# Acceleration sensitivity through a biased capacitive gap

A bar resonator vibrates lengthwise: its two ends move outward together, then inward together. Tethers hold it at its centre, and a fixed electrode faces one end or both ends across a gap. Acceleration shifts the whole bar on its tethers, changes the gaps and so changes the electrostatic part of the stiffness. The problems below derive the resulting frequency shift.

**Conventions**

- $s$ is the rigid shift of the bar along its axis, positive toward the right electrode. $q$ is the outward displacement of each end in the bulk mode. Both are measured from the rest position with bias on and no acceleration.
- $g$ is the gap in that rest position, equal at both ends, and $u=s/g$. Standard gravity is written $g_n$.
- $a$ is the inertial force on the bar divided by its mass $M$. It is positive toward the right electrode, so the chip itself accelerates to the left.
- The bias voltage $V$ is held constant. The gaps are parallel-plate gaps of area $A$ without fringe fields, and damping is left out.
- $k_e=\varepsilon_0AV^2/g^3$ is the electrostatic stiffness per electrode, $k$ is the modal stiffness of the bar, and $\lambda=k_e/k\ll1$.

## Problem 1: Stiffness of the bulk mode

A uniform bar has length $L$, cross-section $A$, Young's modulus $E$ and density $\rho$. Its displacement is $q\sin(\pi y/L)$ for $-L/2\le y\le L/2$, with uniaxial stress. Find the modal mass $m$ and stiffness $k$ that belong to $q$.

**Solution.** The kinetic energy is

$$\frac{\rho A\dot q^2}{2}\int_{-L/2}^{L/2}\sin^2\frac{\pi y}{L}\,dy=\frac12\,\frac{\rho AL}{2}\,\dot q^2 .$$

The strain is $(\pi q/L)\cos(\pi y/L)$, so the elastic energy is

$$\frac{EAq^2}{2}\,\frac{\pi^2}{L^2}\int_{-L/2}^{L/2}\cos^2\frac{\pi y}{L}\,dy=\frac12\,\frac{\pi^2EA}{2L}\,q^2 .$$

Hence

$$m=\frac{M}{2},\qquad k=\frac{\pi^2EA}{2L},\qquad M=\rho AL .$$

The axial displacement vanishes at $y=0$, so $q$ does not deflect tethers attached there along the bar axis; their stiffness $k_s$ along this axis acts on $s$. The sideways motion of the bar by Poisson contraction is left out.

## Problem 2: Frequency at a given shift

Let the right and left electrodes have stiffnesses $\sigma_Rk_e$ and $\sigma_Lk_e$. One electrode means $\sigma_R=1,\ \sigma_L=0$; an equal pair means $\sigma_R=\sigma_L=1$. Find the bulk-mode frequency at a fixed shift $u$, to first order in $\lambda$, for $k_s\ll k$.

**Solution.** The right gap is $g-s-q$ and the left gap is $g+s-q$. At constant voltage the electrical part of the potential is $-\tfrac12CV^2$ for each capacitor:

$$U_e=-\frac{k_eg^3}{2}\left[\frac{\sigma_R}{g-s-q}+\frac{\sigma_L}{g+s-q}\right].$$

Its second derivatives at $q=0$ are

$$\frac{\partial^2U_e}{\partial q^2}=\frac{\partial^2U_e}{\partial s^2}=-k_eS,\qquad \frac{\partial^2U_e}{\partial s\,\partial q}=-k_eD,$$

$$S(u)=\frac{\sigma_R}{(1-u)^3}+\frac{\sigma_L}{(1+u)^3},\qquad D(u)=\frac{\sigma_R}{(1-u)^3}-\frac{\sigma_L}{(1+u)^3}.$$

Small vibrations of $q$ and $s$ therefore obey

$$(k-k_eS-m\omega^2)(k_s-k_eS-M\omega^2)=k_e^2D^2 .$$

Near $\omega^2=k/m$ the second factor is close to $-2k$, because $M=2m$ and $k_s,k_e\ll k$. The first factor is then of order $k_e^2/k=\lambda^2k$. The coupling between the two motions thus enters at order $\lambda^2$.

The mean value of $q$ also changes with $u$. The electrostatic force on the mode is of order $k_eg$, so this change is of order $\lambda g$. It alters $S$ by order $\lambda$ and $\lambda S$ by order $\lambda^2$. To first order,

$$\omega^2=\frac{k}{m}\,[1-\lambda S(u)] .$$

Relative to the biased resonator at $u=0$,

$$\frac{\delta f}{f}=\sqrt{\frac{1-\lambda S(u)}{1-\lambda S(0)}}-1\simeq-\frac{\lambda}{2}\,[S(u)-S(0)] .$$

## Problem 3: Shift under acceleration

Find $u$ for a steady acceleration $a$, to first order in $a$. The tethers are soft, so $k_e$ may be comparable with $k_s$.

**Solution.** The change in electrostatic force from the rest position adds to the inertial force. With the change of $q$ dropped, since it is of order $\lambda g$, the balance is

$$k_sgu=Ma+\frac{k_eg}{2}\left[\sigma_R\left(\frac{1}{(1-u)^2}-1\right)-\sigma_L\left(\frac{1}{(1+u)^2}-1\right)\right].$$

The linear part of the bracket is $2(\sigma_R+\sigma_L)u$. This gives

$$u=\frac{a}{\omega_s^2g},\qquad \omega_s^2=\frac{k_s-(\sigma_R+\sigma_L)k_e}{M}.$$

Here $\omega_s$ is the angular frequency of the rigid motion **with bias on**. The condition $k_e\ll k$ does not permit its replacement by $\sqrt{k_s/M}$; that would need $k_e\ll k_s$. The rest position is stable for $k_s>(\sigma_R+\sigma_L)k_e$.

## Problem 4: One electrode

Find the frequency shift to first order in $u$ when the right electrode alone is biased.

**Solution.** Here $S(u)=(1-u)^{-3}=1+3u+\dots$, so Problem 2 gives

$$\boxed{\frac{\delta f}{f}=-\frac32\,\frac{k_e}{k}\,u,\qquad u=\frac{a}{\omega_s^2g}}$$

with $\omega_s^2=(k_s-k_e)/M$. A shift toward the electrode lowers the frequency, and reversing the acceleration reverses the sign.

## Problem 5: Two equal electrodes

Find the leading frequency shift for an equal pair.

**Solution.** The odd powers of $u$ cancel in the sum:

$$S(u)=\frac{1}{(1-u)^3}+\frac{1}{(1+u)^3}=2+12u^2+\dots$$

Therefore

$$\boxed{\frac{\delta f}{f}=-6\,\frac{k_e}{k}\,u^2,\qquad u=\frac{a}{\omega_s^2g}}$$

with $\omega_s^2=(k_s-2k_e)/M$. Both directions of acceleration lower the frequency. The force balance of Problem 3 is odd in $u$ for equal electrodes, so its first correction to $u$ is cubic in $a$ and leaves the $u^2$ term unchanged.

## Problem 6: A slightly unequal pair

Let $\sigma_R=1+\epsilon/2$ and $\sigma_L=1-\epsilon/2$, with equal rest gaps and $|\epsilon|\ll1$. At what mismatch is the linear term as large as the quadratic one?

**Solution.** Expansion of $S$ gives $S(u)-S(0)=3\epsilon u+12u^2+\dots$, hence

$$\frac{\delta f}{f}=-\frac{k_e}{k}\left(\frac32\,\epsilon u+6u^2\right).$$

The quadratic correction to $u$ is itself proportional to $\epsilon$, so it changes this result at order $\epsilon^2u^2$, which is dropped. The two terms have equal magnitude at

$$|\epsilon|=4|u| .$$

The smaller the shift, the tighter the matching must be for the quadratic term to dominate.

## Problem 7: A bulk-mode bar under a shock pulse

A model bar has these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Length $L$ | 200 µm |
| Width × thickness | 40 µm × 20 µm |
| Young's modulus $E$ | 160 GPa |
| Density $\rho$ | 2300 kg/m³ |
| Biased rest gap $g$ | 200 nm |
| Bias $V$ | 10 V |
| Tether stiffness $k_s$ | 400 N/m |

Each electrode covers a full end face. The shock is a half-sine pulse along the bar axis with a peak of 100 $g_n$ and a duration $\tau$ of 1 ms, where $g_n$ is 9.80665 m/s². Find the peak frequency shift during the pulse for one electrode and for an equal pair.

**Solution.**

*Step 1: Can the pulse be treated as steady?* Let $\Omega=\pi/\tau$ and $\beta=\Omega/\omega_s$. For a bar initially at rest, the linear equation $\ddot s+\omega_s^2s=a\sin\Omega t$, with $a$ now the peak value, has the solution

$$s=\frac{a}{\omega_s^2}\,\frac{\sin\Omega t-\beta\sin\omega_st}{1-\beta^2},\qquad 0\le t\le\tau .$$

For $\beta<1$ its largest value lies between $a/[\omega_s^2(1+\beta)]$ and $a/[\omega_s^2(1-\beta)]$. The equal pair has the lower $\omega_s$ and thus the larger $\beta$, which is 0.00404. The peak shift exceeds the steady value by at most 0.41 %, so the steady formula is used at the peak. The shift is taken as constant over one bulk-mode period.

*Step 2: Stiffnesses.* Problem 1 gives $k$ = 3.16 × 10⁶ N/m and an unbiased bulk frequency of 20.9 MHz. The bar mass is 3.68 × 10⁻¹⁰ kg. The electrostatic stiffness per electrode is $k_e$ = 88.5 N/m, so $k_e/k$ = 2.80 × 10⁻⁵. The ratio to the tether stiffness is $k_e/k_s$ = 0.221, and both arrangements are stable.

*Step 3: Shifts.* The results of Problems 3 to 5 give:

| Quantity | One electrode | Equal pair |
|---|---|---|
| $\omega_s/2\pi$ with bias | 146 kHz | 124 kHz |
| $s$ at the peak | 1.16 nm | 1.62 nm |
| $u$ at the peak | 0.00579 | 0.00809 |
| $\delta f/f$, parts per billion | −244 | −11.0 |
| $\delta f/f$ without expansion in $u$, parts per billion | −247 | −11.0 |

The last row uses the numerical root $u$ of the force balance in Problem 3, inserted into the square root of Problem 2.

With one electrode the frequency shift is a straight line that changes sign with the acceleration, while the equal pair gives a parabola that is flat at zero and lowers the frequency in both directions. The curves are the leading-order results of Problems 4 and 5 for steady acceleration, with the bar of the table, its gap of 200 nm, its bias of 10 V and its tether stiffness of 400 N/m held fixed. The vertical line marks the shock peak of 100 $g_n$.

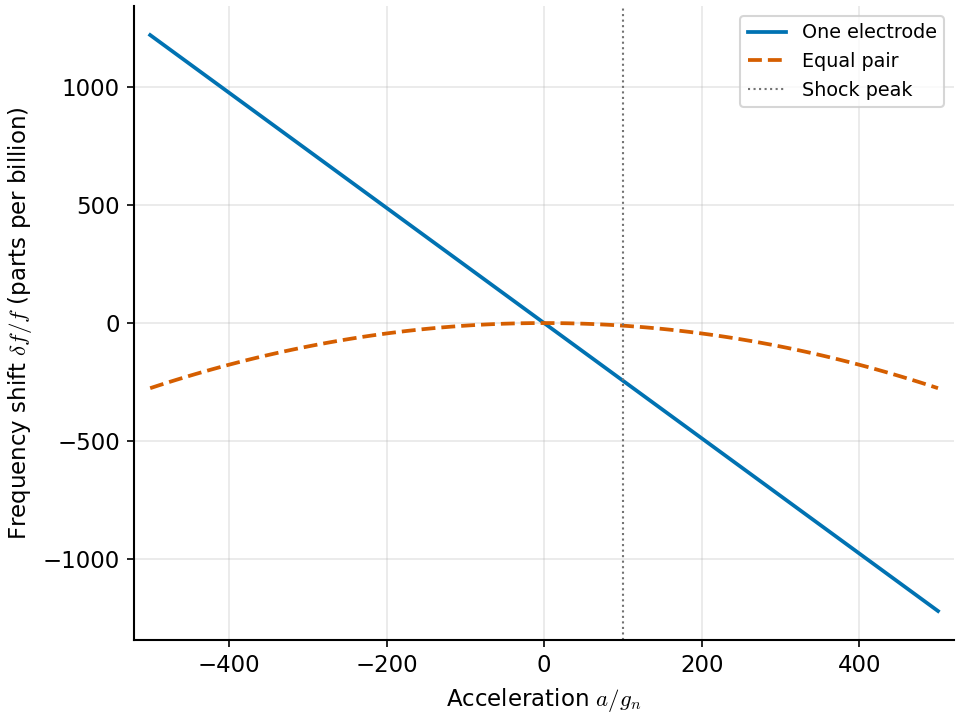

*Step 4: What the numbers show.* The equal pair reduces the peak shift by a factor of 22, although its softer biased suspension lets the bar move further. With the unbiased value $k_s/M$ in place of $\omega_s^2$, the equal pair would appear to shift by −3.42 parts per billion, which understates the magnitude by a factor of 3.2.

By Problem 6, an electrode mismatch of 3.2 % makes the linear term as large as the quadratic one. For one direction of shock the two terms then add and double the shift; for the other they cancel at the peak.